# Quenching time of a SPAD with a passive ballast resistor

A single-photon avalanche diode (SPAD) is biased above its breakdown voltage through a large ballast resistor. An avalanche discharges the diode's node, the diode current falls, and the avalanche ends when the current reaches a threshold. This page derives the time this takes in two ways, compares the premises of the two routes, and evaluates the result for a model of a 3D-stacked silicon pixel.

## Circuit and conventions

- $V$ is the reverse voltage across the diode, $V_B$ its breakdown voltage, and $v=V-V_B$ the instantaneous excess voltage.
- The anode is at a fixed potential. The cathode is the **node**. The supply sits $V_B+V_{ex}$ above the anode and feeds the node through the ballast $R_L$.
- $C$ is the total capacitance from the node to fixed potentials.
- The diode current $I$ is positive when it flows from the node through the diode in the reverse direction.
- While the avalanche runs, the diode is a voltage source $V_B$ in series with a resistance $R_d$, so $I=v/R_d$. Otherwise $I=0$. A switch in series with $V_B$ and $R_d$ represents both states.
- The switch closes at $t=0$. It opens when $I$ has fallen to the latching current $I_q$. The quenching time $t_q$ is the interval between these two events.

Before $t=0$ the node is at rest. No current flows through the ballast, so no voltage drops across it, and $v(0)=V_{ex}$. The capacitor voltage cannot jump, so the current just after closure is

$$I_p=\frac{V_{ex}}{R_d}.$$

If the switch stayed closed, the capacitor current would eventually vanish and $R_d$ and $R_L$ would carry the same current,

$$I_f=\frac{V_{ex}}{R_d+R_L}.$$

## Result

For $I_f<I_q<I_p$,

$$t_q=\tau\,\ln\frac{I_p-I_f}{I_q-I_f},\qquad \tau=C\,\frac{R_dR_L}{R_d+R_L}.$$

The time constant contains the parallel combination of the two resistors, because both connect the node to fixed potentials while the avalanche runs.

## Route 1: time as an integral over voltage

This route asks how long the node spends at each voltage on its way down. It does not need the waveform $I(t)$.

**Step 1: charge balance.** The ballast delivers $(V_{ex}-v)/R_L$ to the node and the diode removes $v/R_d$. The difference charges the capacitor:

$$C\frac{dv}{dt}=\frac{V_{ex}-v}{R_L}-\frac{v}{R_d}.$$

**Step 2: net discharge current.** Define $g(v)=-C\,dv/dt$. Collecting the terms in $v$ gives

$$g(v)=v\left(\frac1{R_d}+\frac1{R_L}\right)-\frac{V_{ex}}{R_L}=\frac{v-v_f}{R_p},$$

with

$$R_p=\frac{R_dR_L}{R_d+R_L},\qquad v_f=\frac{R_p}{R_L}V_{ex}=\frac{R_d}{R_d+R_L}V_{ex}=R_dI_f.$$

For $v>v_f$ the net discharge current is positive, so the voltage falls steadily. Each voltage between $V_{ex}$ and $v_f$ is therefore passed once, and time can be written as a function of voltage.

**Step 3: integrate.** The node needs the time $C\,dv/g(v)$ to fall through an interval $dv$. The avalanche ends at $v_q=R_dI_q$. Adding the intervals gives

$$t_q=C\int_{v_q}^{V_{ex}}\frac{dv}{g(v)}=R_pC\int_{v_q}^{V_{ex}}\frac{dv}{v-v_f}=R_pC\,\ln\frac{V_{ex}-v_f}{v_q-v_f}.$$

**Step 4: return to currents.** Divide the numerator and denominator inside the logarithm by $R_d$. Since $V_{ex}/R_d=I_p$, $v_q/R_d=I_q$ and $v_f/R_d=I_f$, the stated result follows with $\tau=R_pC$.

The condition $I_q>I_f$ keeps the zero of $g$ outside the integration range. As $I_q$ approaches $I_f$ from above, the integral diverges logarithmically.

## Route 2: the closing switch as a voltage step

This route finds the current waveform from the impedance of the network. It uses superposition and a Laplace transform, and it writes no differential equation for the node.

**Step 1: replace the switch by a source.** Before closure the voltage across the open switch is $V-V_B=V_{ex}$. A voltage source of this value could stand in its place without changing any current. Closing the switch then means that this source drops from $V_{ex}$ to zero at $t=0$.

**Step 2: superpose.** The network is linear, so its response is the sum of two parts:

1. the state before closure, in which the diode current is zero;
2. the response to the change of the source, with the constant sources $V_B$ and $V_B+V_{ex}$ set to zero and the capacitor initially uncharged.

The original source opposed the diode current. Its removal equals the addition of a step $V_{ex}$ that drives current in the positive direction. Since the first part contributes no diode current, the whole of $I(t)$ comes from the second part.

**Step 3: find the impedance.** In the second part, the step drives $R_d$ in series with the parallel pair $R_L$ and $C$. Define the transform by $\tilde I(s)=\int_0^\infty I(t)e^{-st}\,dt$ for $s>0$. An initially uncharged capacitor has impedance $1/(sC)$, and the pair has

$$Z(s)=\frac{R_L}{1+sR_LC}.$$

The transform of the step is $V_{ex}/s$, so

$$\tilde I(s)=\frac{V_{ex}}{s}\,\frac{1}{R_d+Z(s)}=\frac{V_{ex}}{s}\,\frac{1+sR_LC}{R_d+R_L+sR_dR_LC}.$$

**Step 4: split into partial fractions.** The second denominator is $R_dR_LC\,(s+1/\tau)$, with the same $\tau$ as above. Hence

$$\tilde I(s)=\frac{A}{s}+\frac{B}{s+1/\tau}.$$

Multiplying by $s$ and setting $s=0$ gives

$$A=\frac{V_{ex}}{R_d+R_L}=I_f.$$

Multiplying by $s+1/\tau$ and setting $s=-1/\tau$ gives

$$B=\frac{V_{ex}\,(1-R_LC/\tau)}{-R_dR_LC/\tau}=\frac{V_{ex}\,(-R_L/R_d)}{-(R_d+R_L)}=\frac{V_{ex}R_L}{R_d(R_d+R_L)}=I_p-I_f.$$

**Step 5: return to time.** The transform of a constant $1$ is $1/s$, and that of $e^{-t/\tau}$ is $1/(s+1/\tau)$. Therefore

$$I(t)=I_f+(I_p-I_f)\,e^{-t/\tau}.$$

The current starts at $I_p$ and decreases steadily towards $I_f$. For $I_f<I_q<I_p$ it crosses $I_q$ once. Setting $I(t_q)=I_q$ gives

$$e^{-t_q/\tau}=\frac{I_q-I_f}{I_p-I_f},$$

and taking the logarithm reproduces the result of Route 1.

## What each route assumes

**Shared premises.** As written, both routes take $V_B$, $R_d$, $R_L$ and $C$ as constants. Both let the avalanche reach its full conductance at $t=0$, start from a fully charged node, and end the avalanche at a sharp current $I_q$.

**Route 1 needs one state variable.** The diode current and the ballast current must each be fixed by the present value of $v$. They need not be linear in it. This matters for a transistor ballast, whose current $J(w)$ may be a curved function of the voltage $w=V_{ex}-v$ across it. Steps 1 and 3 then give

$$t_q=C\int_{v_q}^{V_{ex}}\frac{dv}{v/R_d-J(V_{ex}-v)},$$

provided the denominator stays positive. Suppose the transistor current obeys $0\le J(w)\le w/R_L$. Replacing $J$ by its lower and upper limits bounds the integrand, and so

$$R_dC\,\ln\frac{I_p}{I_q}\;\le\;t_q\;\le\;\tau\,\ln\frac{I_p-I_f}{I_q-I_f}.$$

The lower bound belongs to a node with no ballast current. The upper bound is the linear-resistor result. The condition $I_q>I_f$ keeps the denominator positive throughout this family of ballasts.

**Route 2 needs linearity.** Superposition requires linear circuit elements over the whole voltage swing, so the curved ballast above is outside its premises. In exchange, the network may have several state variables. In a stacked pixel, let $C_1$ be the capacitance on the diode tier, $C_2$ that on the ballast tier, and $R_s$ the resistance of the connection between them. Route 2 keeps its form with

$$Z(s)=\frac{N(s)}{1+sR_LC_2+sC_1N(s)},\qquad N(s)=R_L+R_s+sR_sR_LC_2.$$

The current into the diode node now depends on two capacitor voltages, so the single integral of Route 1 no longer closes. For $R_s=0$ the expression returns to the earlier $Z(s)$ with $C=C_1+C_2$.

| Premise | Route 1 | Route 2 |
|---|---|---|
| Linear ballast | needed for the logarithm, not for the integral | needed from the start |
| Single node voltage | needed from the start | needed for the single exponential |
| Quantity obtained first | time at a given voltage | current at a given time |

## Numbers for a stacked pixel

The model pixel has a node capacitance of 10 fF and a transistor ballast represented by a linear resistance of 500 kΩ. The remaining parameters are assumed: $R_d$ = 2 kΩ, $V_{ex}$ = 3 V and $I_q$ = 50 µA. The values below belong to this model.

1. The initial current is $I_p$ = 1.50 mA.
2. The final current would be $I_f$ = 5.98 µA. This lies below $I_q$, so the avalanche quenches.
3. The time constant is $\tau$ = 19.9 ps.
4. The quenching time is $t_q$ = 70.2 ps, or 3.52 time constants.

**Smallest usable ballast.** The condition $I_f<I_q$ can be solved for the ballast:

$$R_L>\frac{V_{ex}}{I_q}-R_d.$$

For the model pixel the limit is 58 kΩ. At the limit the current approaches $I_q$ without reaching it in finite time. Below the limit it settles above $I_q$, and the avalanche continues in this model.

The next table varies the ballast and keeps the other parameters.

| $R_L$ (kΩ) | $I_f$ (µA) | $\tau$ (ps) | $t_q$ (ps) |
|---:|---:|---:|---:|
| 60 | 48.4 | 19.4 | 132 |
| 100 | 29.4 | 19.6 | 83.7 |
| 500 | 5.98 | 19.9 | 70.2 |

A larger ballast lengthens $\tau$ but shortens $t_q$. The integral of Route 1 shows why: a larger $R_L$ feeds less current into the node at every voltage below $V_{ex}$, so the net discharge current is larger. The logarithm shrinks by more than $\tau$ grows.

Step 5 of Route 2 gives the current $I(t)$, plotted here as if the switch stayed closed, for ballasts of 40, 100 and 500 kΩ with $C$ = 10 fF, $R_d$ = 2 kΩ and $V_{ex}$ = 3 V. The two larger ballasts let the current cross $I_q$ = 50 µA, and the crossing marks $t_q$, which comes earlier for the larger one. With the smallest ballast, which lies below the limit, the current levels off above $I_q$ and the avalanche is not quenched.

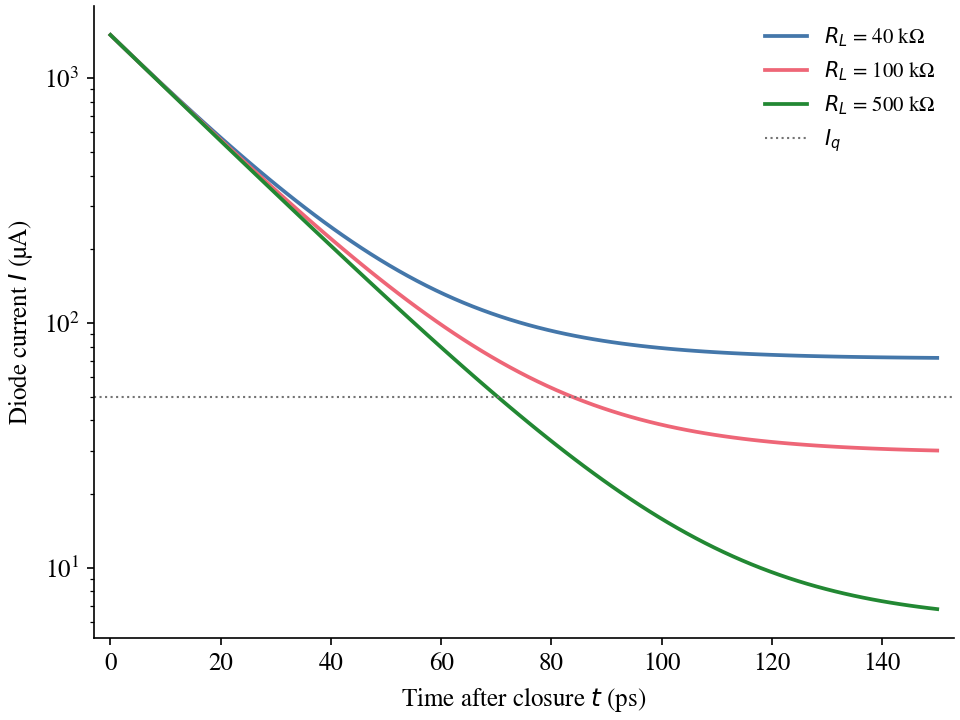

**Effect of a curved ballast.** Take a transistor with the same resistance $R_L$ at small voltage and a current that saturates at an assumed $I_s$ = 4 µA:

$$J(w)=I_s\tanh\frac{w}{R_LI_s}.$$

Since $0\le\tanh x\le x$ for $x\ge0$, the bounds of Route 1 apply. They are 68.0 ps and 70.2 ps, and the integral gives 69.4 ps.

**Charge through the diode.** The waveform of Route 2 gives the charge that passes through the diode up to quenching:

$$Q=\int_0^{t_q}I\,dt=I_ft_q+\tau\,(I_p-I_q).$$

For the linear ballast this is 29.3 fC, or 1.83 × 10⁵ elementary charges. The capacitor supplies $C(V_{ex}-R_dI_q)$ = 29 fC of it. Charge conservation assigns the remaining 0.304 fC to the ballast, which agrees with the time integral of $(V_{ex}-v)/R_L$.